Dear colleague,

When a depletion layer in glass is charged at constant voltage V, one third of the supply's work is stored in the layer and two thirds are dissipated, whatever the series resistance. Below I derive this law and follow it to its limits in voltage, ion density, glass thickness, residual gap, charging time and number of voltage steps.

1. MODEL AND CONVENTIONS

The foil is the anode and x runs from it into the glass. Singly charged cations of density N move; fixed negative charges of equal density stay behind. The anode blocks ions and electrons. The cathode takes up cations without a voltage drop and keeps neutral glass at density N. V is counted from the state of zero field in the glass, and charges, energies and resistances refer to unit area. The permittivity is ε = ε_r ε₀, and e is the elementary charge. Temperature is constant. "Stored" means free energy, and "dissipated" means supply work minus stored free energy. In the cold limit, where the thermal voltage kT/e vanishes against V, the stored part is field energy.

In that limit a layer of width w is emptied. It holds the charge −eNw, the anode holds Q = eNw, and the field is E(x) = eN(w − x)/ε. Integrating the field gives the layer voltage

U = eNw²/(2ε) = Q²/(2εeN).

The current stops when U = V. The final width and charge are therefore

w₀ = √(2εV/(eN)),  Q₀ = √(2εeNV).

The field energy is

∫₀^w₀ ½εE² dx = (eN)²w₀³/(6ε) = Q₀V/3.

The supply has moved Q₀ through V and done the work Q₀V. The difference, 2Q₀V/3, is dissipated.

This balance uses the two end states alone. A resistance, even one that changes as the layer grows, sets the time needed and leaves the energies as they are.

The same result has a form that serves for any charging completed at constant voltage, if U(Q) is a reversible equilibrium curve. While the charge grows from 0 to Q, the part V − U of the supply voltage drives dissipation:

D = ∫₀^Q (V − U) dQ′ = ∫₀^V Q(U) dU.

The second form follows by parts for a single-valued curve Q(U) with Q(0) = 0. I call f = D/(QV) the dissipated fraction. If Q ∝ U^p from zero up to V, then f = 1/(1 + p). A linear capacitor has p = 1 and f = 1/2; the depletion layer has p = 1/2 and f = 2/3.

2. DIMENSIONAL ANALYSIS

Take volt, coulomb, metre and second as base units. The quantities then carry these units:

V: V
eN: C/m³
ε: C/(V m)
resistance times area, r: V m² s/C
D: V C/m²

Among the inputs, r alone contains the second, and D does not contain it. A constant r therefore cannot enter D once charging is complete. Put D ∝ εᵃ(eN)ᵇVᶜ. Coulombs require a + b = 1, metres a + 3b = 2, and volts c − a = 1. Hence a = b = 1/2 and c = 3/2:

D = K √(εeN) V^(3/2).

The derivation above supplies K = 2√2/3. Doubling V multiplies the dissipated energy by 2√2, and doubling N multiplies it by √2.

Temperature T, glass thickness L, a gap g between foil and glass, and a finite charging time t add four dimensionless groups:

v = eV/(kT),  L/w₀,  β = 2ε_r g/w₀,  t/τ with τ = rQ₀/V.

The number n of voltage steps is a fifth. I now vary one group at a time and keep the others at their ideal values.

3. THE VOLTAGE AGAINST kT/e

At finite temperature the edge of the layer is smooth. With no current flowing, the cations obey Boltzmann's law, n(x) = N exp(−eφ/kT), where φ is the potential above that of the neutral glass. Poisson's equation is

φ″ = (eN/ε)[1 − exp(−eφ/kT)].

Multiply by φ′ and integrate from the neutral glass to the anode. With Q = ε|φ′(0)| this gives

Q² = 2εeN (kT/e) [v − 1 + exp(−v)].

Write q(v) = √(2[v − 1 + exp(−v)]), which is Q in units of √(εNkT). The dissipated fraction is

f(v) = ∫₀^v q(u) du / [v q(v)].

Small v. The expansion q = v(1 − v/6 + …) gives the integral v²/2 − v³/18 + …, and so

f = 1/2 + v/36 + …

The layer acts as a linear capacitor because the voltage barely disturbs the ion density.

Large v. Beyond u = 1 the integrand approaches √(2(u − 1)) exponentially fast. The integral is then (2√2/3)(v − 1)^(3/2) plus a term that stays bounded. Division by v q(v) gives

f = (2/3)(1 − 1/v) + O(v^(−3/2)).

The charge itself is lowered by the factor 1 − 1/(2v), so the dissipated energy is lowered by 1 − 3/(2v) to first order.

The midpoint between the two laws, f = 7/12, is crossed between v = 4 and v = 5.

4. THE THICKNESS OF THE GLASS

Return to the cold limit. As long as w₀ ≤ L, the layer fits into the glass and f = 2/3 without any correction in L. The whole thickness is emptied at

V_L = eNL²/(2ε).

Above V_L no more ions can leave, and further charge is held as on a plate capacitor:

Q = eNL + ε(V − V_L)/L.

With ν = V/V_L = (w₀/L)² this reads Q = eNL(1 + ν)/2. The field is (Q − eNx)/ε throughout the glass. In units of eNLV_L, the stored energy is

∫₀¹ [(1 + ν)/2 − s]² ds = (3ν² + 1)/12,

and the supply work is ν(1 + ν)/2. Hence, for ν ≥ 1,

f = (3ν² + 6ν − 1)/[6ν(1 + ν)].

Just above full depletion,

f = 2/3 − (ν − 1)²/12 + …

The departure starts quadratically because both Q and dQ/dV are continuous at V_L. Far above it,

f = 1/2 + 1/(2ν) + … = 1/2 + L²/(2w₀²) + …

The onset lies at L = w₀. The midpoint f = 7/12 requires ν² − 5ν + 2 = 0, whose root above 1 is ν = (5 + √17)/2. This corresponds to L = 0.468 w₀.

If V_L ≫ kT/e, raising the voltage therefore leads from one half law to another, and the two-thirds law is the plateau between a weakly disturbed layer and a completely emptied plate.

5. A GAP BETWEEN FOIL AND GLASS

Let an empty gap of fixed width g remain while the layer charges. It takes the voltage Qg/ε₀. With y = Q/Q₀, the final state obeys

y² + βy = 1,  y = √(1 + β²/4) − β/2.

The gap holds the share η = βy of the voltage. It stores half of its part of QV, and the depletion layer stores a third of its own. Hence

f = 1 − η/2 − (1 − η)/3 = 2/3 − η/6.

For a small gap η = β − β²/2 + …, and

f = 2/3 − β/6 + …

For a large gap η = 1 − 1/β² + …, and

f = 1/2 + 1/(6β²) + …

The midpoint is η = 1/2. Then y² = 1/2 and β = 1/√2, which means

g× = w₀/(2√2 ε_r).

The permittivity in the denominator makes the fraction sensitive to gaps thinner than the layer.

The dissipated energy reacts more strongly than the fraction, because the gap also reduces the charge. To first order

D = (2/3)Q₀V(1 − 3β/4),

whereas f falls by the relative amount β/4. If you compare absolute heats, the gap correction is three times that of the fraction.

In the cold limit w₀ ∝ √V, so the gap's share η grows as the voltage falls. If V_g ≫ kT/e, it reaches one half at the crossover voltage

V_g = 4eNε_r g²/ε₀.

6. CHARGING TIME

Let r be constant, and let the neutral glass carry current by conduction alone. In the cold limit, without a gap and with w₀ < L,

r dQ/dt = V − Q²/(2εeN).

The solution that starts from zero is Q = Q₀ tanh(t/τ). As a check on the energy balance, the Joule heat is

∫₀^∞ r(dQ/dt)² dt = (rQ₀²/τ) ∫₀^∞ sech⁴s ds = 2Q₀V/3.

The resistance has cancelled: a larger r lowers the power and lengthens the pulse in proportion.

If you switch off at time t, the work delivered so far is QV and the stored energy is QU/3. The fraction dissipated up to then is

f(t) = 1 − (1/3) tanh²(t/τ).

Early, f = 1 − t²/(3τ²) + …: the layer has no voltage yet, and the resistance takes nearly all the work. Late, f = 2/3 + (4/3)exp(−2t/τ) + … The midpoint 5/6 is reached at t = τ artanh(1/√2) = 0.881 τ.

Because τ = r√(2εeN/V), a higher voltage shortens the charging time as V^(−1/2), although more charge has to flow.

7. SEVERAL VOLTAGE STEPS

The law assumes one constant voltage. Suppose instead that V is reached in n equal steps, each held until the current has stopped. The stored energy is still Q₀V/3. At step k the supply moves the charge Q₀[√(k/n) − √((k − 1)/n)] through kV/n. Summing the work and subtracting the stored third gives

D/(Q₀V) = 2/3 − (1/n) Σ √(k/n),  k = 0 … n − 1.

For n = 1 this is 2/3. For many steps, all but the first few dissipate nearly half the product of their voltage and charge increments, which gives 1/(2n) to leading order. The Euler–Maclaurin expansion of the sum of square roots confirms this and supplies the next term:

D/(Q₀V) = 1/(2n) − ζ(−1/2) n^(−3/2) + …,

where ζ is Riemann's zeta function and −ζ(−1/2) = 0.208. The expressions 2/3 and 1/(2n) meet at n = 3/4, below the first possible step number. Two steps already reduce the dissipated energy from 2/3 to 0.313 of Q₀V, and ten steps reduce it to 0.0562.

The independence of resistance thus belongs to a prescribed voltage sequence. Changing the sequence can change the loss.

8. NUMBERS FOR THE ALUMINIUM–GLASS BOND

For the foil on soda-lime glass at 600 V I use a model glass. Its assumed parameters are ε_r = 7, N = 10¹⁷ cm⁻³, thickness L = 1 mm and bond temperature T = 620 K. N counts the mobile cations of the model, not the sodium content of the glass. The circuit has an assumed constant total resistance of 10⁶ Ω at an assumed area of 1 cm². All results below belong to this model.

Without a gap:

Layer width w₀: 2.15 µm
Charge Q₀: 0.0345 C/m²
Supply work Q₀V: 20.7 J/m²
Stored: 6.90 J/m²
Dissipated: 13.8 J/m²
Charging time τ: 5.75 ms
Time at which f(t) = 5/6: 5.07 ms

The thermal group is v = 1.12 × 10⁴. It lowers f by 2/(3v) = 5.94 × 10⁻⁵. The thermal midpoint lies between 0.214 V and 0.267 V, below the applied voltage.

The layer is thinner than the plate, so the thickness correction vanishes in the cold limit. A film of the same glass would be fully emptied at a thickness equal to w₀, and it would reach f = 7/12 at 1.01 µm.

Now add an assumed residual gap of 10 nm. Then β = 0.0650, the gap takes the share η = 0.0629 of the voltage, and the dissipated fraction becomes 0.656. The dissipated energy falls to 13.2 J/m². The midpoint gap is 109 nm. At this bond the gap lowers f more than temperature does.

The crossovers can also be read as a window for each quantity, with the other parameters held at their values above:

Voltage: the gap midpoint is at 5.07 V, and full depletion starts at 1.29 × 10⁸ V.
Ion density: full depletion occurs below 4.64 × 10¹¹ cm⁻³, and the gap midpoint is at 1.18 × 10¹⁹ cm⁻³.

These bounds are formal crossovers of the model equations. They assume that ε and N do not depend on the field.

The dissipated fraction f is plotted against the voltage V for the model glass with ε_r = 7 and N = 10¹⁷ cm⁻³, with one correction at a time: the temperature T = 620 K, the gap g = 10 nm or the thickness L = 1 mm. The temperature and gap curves rise from near 1/2 to the plateau at 2/3, the gap curve at higher voltages, and the thickness curve leaves the plateau at full depletion and falls back towards 1/2. At the applied 600 V only the gap curve is still visibly below 2/3.

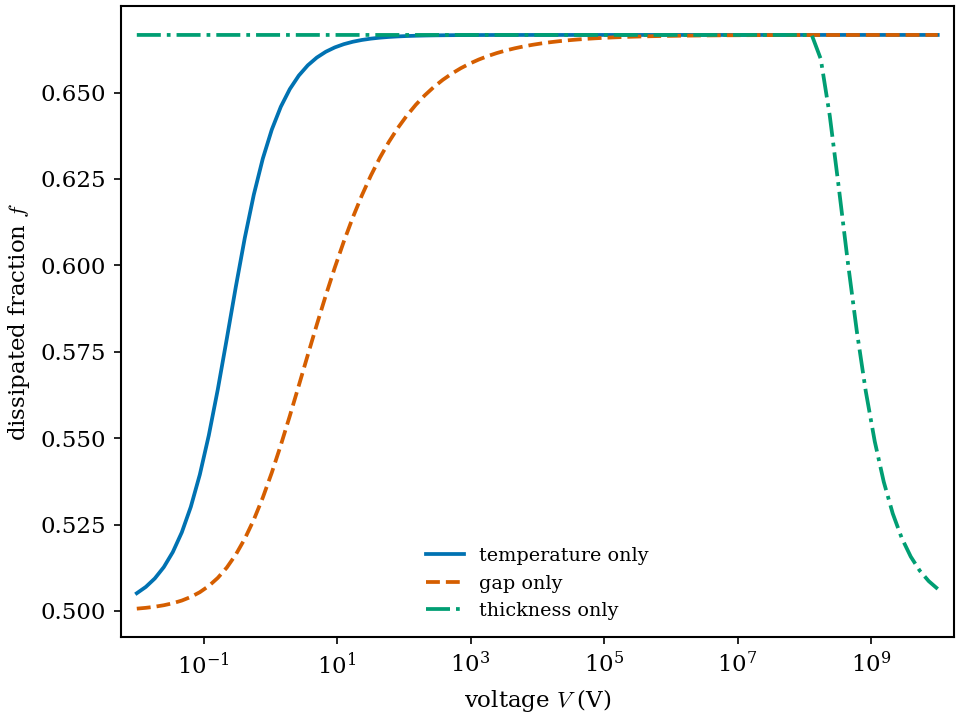

9. A TEST WITH YOUR CURRENT TRACES

The formula D = ∫₀^V Q dU turns charge readings into dissipated energy. Start from the uncharged state, apply a voltage, integrate the current until it stops, and record Q. Repeat for several voltages up to V. If all the recorded charge is stored reversibly, as in the model, the area under Q against voltage is the energy dissipated in a single charging step at V, and no value of the resistance enters.

Two readings help to distinguish the two-thirds plateau from a linear regime. From V/2 to V the charge grows by the factor √2 on the two-thirds plateau and by 2 in a linear regime. Low-voltage readings carry little weight: the part of the area below V′ is at most V′Q(V′). If the square-root law holds from V′ to V, that part is at most the fraction (V′/V)^(3/2) of the supply work. A different law at the foot of the curve therefore changes f by no more than this amount.